# Bent photon-transfer curve from charge-dependent pixel area

A photon-transfer curve plots the variance of a pixel's signal against its mean under uniform illumination. For independent arrivals into pixels of fixed area it is the straight line $V=\mu$. If stored electrons shift the pixel boundaries, the curve bends. With $a_{00}<0$ the fractional change of a pixel's own collecting area per stored electron, and with neighbour covariances left out of the variance equation,

$$V(\mu)=\frac{e^{2a_{00}\mu}-1}{2a_{00}}=\mu+a_{00}\mu^2+O(a_{00}^2\mu^3).$$

This page derives the result, shows what the neglect of the neighbours changes, and evaluates a model pixel.

## Conventions and premises

Charge $Q_i$ is the number of electrons stored in pixel $i$, a pure count. The mean $\mu$ is in electrons and the variance $V$ in electrons squared. Averages $\langle\cdot\rangle$ run over repeated exposures of the same pixel.

1. **Identical pixels.** The array is periodic, with opposite edges joined, so all pixels are equivalent. Each has area $A_0$ when the array is empty. Pixel indices $i$ and displacements $r$ are two-component integers.
2. **Poisson arrivals.** Photoelectrons are generated independently and uniformly over the surface at a constant rate. Each is stored in the pixel whose collecting area contains its point of generation.
3. **Linear area law.** The relative collecting area of pixel $i$ is
$$\alpha_i=\frac{A_i}{A_0}=1+\sum_r a_r\,Q_{i-r},$$
with constant coefficients $a_r$. The coefficient at zero displacement is $a_{00}<0$. The law is used where all areas are non-negative; other charge configurations are given no weight.
4. **Complete tiling.** The pixels cover the surface without gaps or overlaps, whatever charge they hold.
5. **Ideal storage and readout.** Each exposure starts with empty pixels. There is no dark current, charge loss, overflow or readout noise.

Premise 4 fixes the sum of the coefficients. One electron added to a pixel changes the total area of the array by $A_0\sum_r a_r$. The total is fixed, so

$$\sum_r a_r=0,\qquad \sum_{r\ne0}a_r=-a_{00}>0.$$

Area lost by the charged pixel is gained by the others.

Measure exposure by $\tau$, the expected number of electrons generated in an area $A_0$ since the start. During $d\tau$, given the present charges, pixel $i$ gains one electron with probability $\alpha_i\,d\tau$. The probability of two arrivals in the array is of order $d\tau^2$ and drops out of the differential equations.

## Step 1: the mean stays linear

An arrival in pixel $i$ raises $Q_i$ by one, hence

$$\frac{d\langle Q_i\rangle}{d\tau}=\langle\alpha_i\rangle
=1+\sum_r a_r\langle Q_{i-r}\rangle.$$

All pixels are equivalent and start empty, so they share one mean $\mu$. The sum rule then gives

$$\frac{d\mu}{d\tau}=1+\mu\sum_r a_r=1,\qquad \mu=\tau.$$

A uniform charge leaves every pixel area unchanged. The mean is therefore linear in exposure, and $\mu$ can replace $\tau$ as the independent variable. Subtracting the mean charge from the area law also gives

$$\alpha_i=1+\sum_r a_r\,(Q_{i-r}-\mu).$$

Area responds to departures from the common mean. This is why a flat field can have a linear mean and a bent variance.

## Step 2: the equation for the variance

When pixel $i$ gains an electron, $Q_i^2$ changes by

$$(Q_i+1)^2-Q_i^2=2Q_i+1.$$

Weighting this change by the arrival probability and averaging gives

$$\frac{d\langle Q_i^2\rangle}{d\mu}=\langle(2Q_i+1)\alpha_i\rangle
=2\langle Q_i\alpha_i\rangle+\langle\alpha_i\rangle.$$

The square of the mean changes at the rate

$$\frac{d\mu^2}{d\mu}=2\mu=2\langle Q_i\rangle\langle\alpha_i\rangle,$$

because $\langle\alpha_i\rangle=1$. Subtracting the two lines,

$$\frac{dV}{d\mu}=1+2\,\mathrm{Cov}(Q_i,\alpha_i).$$

The first term is the shot noise of the arrivals. The second is feedback: a pixel with excess charge has a changed chance of collecting the next electron.

Define $C_r=\mathrm{Cov}(Q_i,Q_{i-r})$, so that $C_0=V$. Inserting the area law,

$$\frac{dV}{d\mu}=1+2a_{00}V+2\sum_{r\ne0}a_rC_r.$$

No expansion in $a_r$ has been made. The equation closes at second moments because the area is linear in the charges.

## Step 3: drop the neighbour feedback and integrate

The approximation is to set

$$\sum_{r\ne0}a_rC_r=0$$

in the variance equation. The neighbours are still present in the mean, where they enforce $\mu=\tau$. What remains is

$$\frac{dV}{d\mu}=1+2a_{00}V,\qquad V(0)=0.$$

Multiply by the integrating factor $e^{-2a_{00}\mu}$:

$$\frac{d}{d\mu}\left(e^{-2a_{00}\mu}V\right)=e^{-2a_{00}\mu}.$$

Integrating from zero and multiplying back,

$$V(\mu)=\int_0^\mu e^{2a_{00}(\mu-s)}\,ds
=\frac{e^{2a_{00}\mu}-1}{2a_{00}}.$$

The integral has a direct reading. Shot noise added when the mean was $s$ is damped by the factor $e^{2a_{00}(\mu-s)}$ by the time the mean reaches $\mu$.

The slope and curvature are

$$\frac{dV}{d\mu}=e^{2a_{00}\mu},\qquad
\frac{d^2V}{d\mu^2}=2a_{00}e^{2a_{00}\mu}<0.$$

The curve starts with unit slope and bends downward. Expanding the exponential,

$$V=\mu+a_{00}\mu^2+\frac23a_{00}^2\mu^3+O(a_{00}^3\mu^4).$$

The factor 2 in the exponent comes from the change of a square, and the factor $1/2$ from the expansion cancels it. The quadratic coefficient is thus $a_{00}$, not $2a_{00}$.

## Step 4: what the neighbours change

To find the order at which the neglected term enters, keep all covariances. Add one premise: the coupling is symmetric, $a_r=a_{-r}$.

Collect the coefficients in a matrix $M_{ij}=a_{i-j}$ and the covariances in $C_{ij}=\mathrm{Cov}(Q_i,Q_j)$. For two different pixels, an arrival in $i$ changes $Q_iQ_j$ by $Q_j$, and an arrival in $j$ changes it by $Q_i$. Together with the result for a single pixel,

$$\frac{dC_{ij}}{d\mu}=\delta_{ij}+\mathrm{Cov}(\alpha_i,Q_j)+\mathrm{Cov}(Q_i,\alpha_j).$$

Since $M$ is symmetric, this is the matrix equation

$$\frac{dC}{d\mu}=\mathbf 1+MC+CM,\qquad C(0)=0.$$

Its solution is

$$C(\mu)=\int_0^\mu e^{2Ms}\,ds.$$

To check it, note that this $C$ is a power series in $M$ and commutes with $M$. The right-hand side is then $\mathbf 1+2MC=e^{2M\mu}$, which is the derivative of the integral. The initial value is also correct, and a linear differential equation with a given initial value has one solution.

Expanding the exponential under the integral,

$$C=\mu\mathbf 1+M\mu^2+\frac23M^2\mu^3+O(M^3\mu^4).$$

The diagonal element of $M^2$ is $\sum_r a_ra_{-r}=\sum_r a_r^2$. The variance with all neighbours kept is therefore

$$V_{\rm all}=\mu+a_{00}\mu^2+\frac23\left(a_{00}^2+\sum_{r\ne0}a_r^2\right)\mu^3+\dots$$

Two conclusions follow:

- The terms $\mu+a_{00}\mu^2$ do not depend on the neglect of neighbour feedback.
- The cubic term does. The exponential formula contains its $a_{00}^2$ part and omits the positive neighbour part.

### Where the missing variance goes

The off-diagonal elements give $C_r=a_r\mu^2$ to leading order for $r\ne0$. A pixel that gains area from its neighbour's charge becomes positively correlated with that neighbour.

The sum rule makes the balance complete. Each row of $M$ sums to zero, so $M$ acting on a vector of ones gives zero, and $e^{2Ms}$ leaves that vector unchanged. Hence

$$\sum_r C_r=\int_0^\mu ds=\mu.$$

Variance missing from the single pixel is present as covariance between pixels. The boundaries redistribute electrons without changing the Poisson statistics of the total.

### A four-neighbour model

Let the area lost by a pixel go in equal parts to its four nearest neighbours, so that each has $a_r=-a_{00}/4$. Let $X$ and $Y$ be the matrices that shift by one pixel along the two axes. Then

$$M=a_{00}\left[\mathbf 1-\frac14\left(X+X^{-1}+Y+Y^{-1}\right)\right].$$

The shifts commute, so $e^{2Ms}$ factors into $e^{2a_{00}s}$ and one exponential for each axis. With $z=-a_{00}s$, the generating function of the modified Bessel functions is

$$e^{(z/2)(X+X^{-1})}=\sum_{n=-\infty}^{\infty}I_n(z)X^n.$$

The diagonal element needs zero net shift along each axis. In the limit of a large array, shifts around the closed edges contribute nothing, and each axis supplies $I_0(z)$. As $I_0$ is even,

$$V_4(\mu)=\int_0^\mu e^{2a_{00}s}\,I_0(a_{00}s)^2\,ds.$$

For nonzero argument $1<I_0(z)<e^{|z|}$. The lower bound gives $V_4>V$ and the upper bound gives $V_4<\mu$. Also $e^{2a_{00}s}>1+2a_{00}s$ for $s>0$, so the quadratic form lies below the exponential one:

$$\mu+a_{00}\mu^2<V<V_4<\mu.$$

Step 4 is illustrated by plotting the four expressions of this chain, each multiplied by $-a_{00}$, against $-a_{00}\mu$, so that no parameter is left to fix. They leave the origin with the same slope and then separate in the order of the inequality. The second-order form turns over and returns to zero at $-a_{00}\mu=1$, while $V$ and $V_4$ keep rising, with the neighbour feedback holding $V_4$ above $V$.

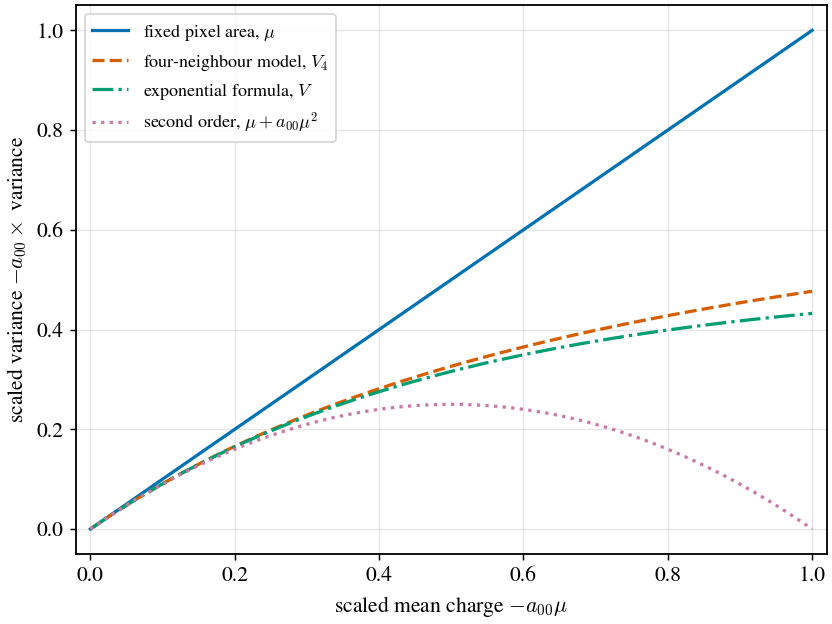

## Step 5: why the neighbours must stay in the mean

Suppose the neighbours were removed altogether, leaving one pixel with $\alpha=1+a_{00}Q$. Its mean $m$ and variance $V_1$ would obey

$$\frac{dm}{d\tau}=1+a_{00}m,\qquad
\frac{dV_1}{d\tau}=1+a_{00}m+2a_{00}V_1.$$

The solution for the variance is $V_1=m+a_{00}m^2$. Differentiating it gives

$$(1+2a_{00}m)(1+a_{00}m)=1+a_{00}m+2a_{00}(m+a_{00}m^2),$$

as required, and both moments start at zero. The mean is now

$$m=\frac{e^{a_{00}\tau}-1}{a_{00}},$$

which is nonlinear in exposure. This isolated pixel violates the tiling premise. Its variance agrees with the flat-field result to second order in its own mean but lacks the cubic term. The exponential formula therefore belongs to a specific approximation: neighbours kept in the mean, neighbour covariances dropped from the variance.

## Consequence for the gain

Let the readout deliver a signal $S=Q/K$ in digital units, where $K$ is the number of electrons per digital unit. The mean signal is $\mu/K$ and its variance is $V/K^2$. The ratio of mean to variance is

$$K_{\rm ratio}=\frac{\mu/K}{V/K^2}=K\,\frac{\mu}{V}.$$

Since $V<\mu$, this ratio overestimates $K$. In the limit $\mu\to0$ the factor $\mu/V$ tends to one, so the initial slope of the curve gives the correct gain.

## Numerical illustration

Take a model square pixel of pitch 10 µm at reduced substrate bias, with a mean flat-field charge of 30000 electrons. The area coefficient $a_{00}$ has the assumed value -4 × 10⁻⁶ per electron, constant from zero charge to this mean. The results below belong to this model.

The expansion parameter $a_{00}\mu$ is −0.120. The variances are:

| Expression | Variance in electrons squared |
|---|---|
| Fixed pixel area, $\mu$ | 30000 |
| Second order, $\mu+a_{00}\mu^2$ | 26400 |
| Exponential formula, $V$ | 26672 |
| Four-neighbour model, $V_4$ | 26732 |

The exponential formula puts the variance 11.1 percent below the straight line. The local slope $dV/d\mu$ has fallen to 0.787. Reading the gain from the ratio of mean to variance at this one point would overestimate $K$ by 12.5 percent.

The second-order form lies 272 electrons squared below the exponential one. Restoring the neighbour feedback in the four-neighbour model raises the variance by 60.3 electrons squared, a smaller change.

The area change behind this bend follows from $\alpha_i=1+a_{00}(Q_i-\mu)$ with the neighbours at their mean. The standard deviation $\sqrt V$ is 163 electrons. A pixel with that much excess charge loses 0.0653 µm² of its 100 µm² collecting area.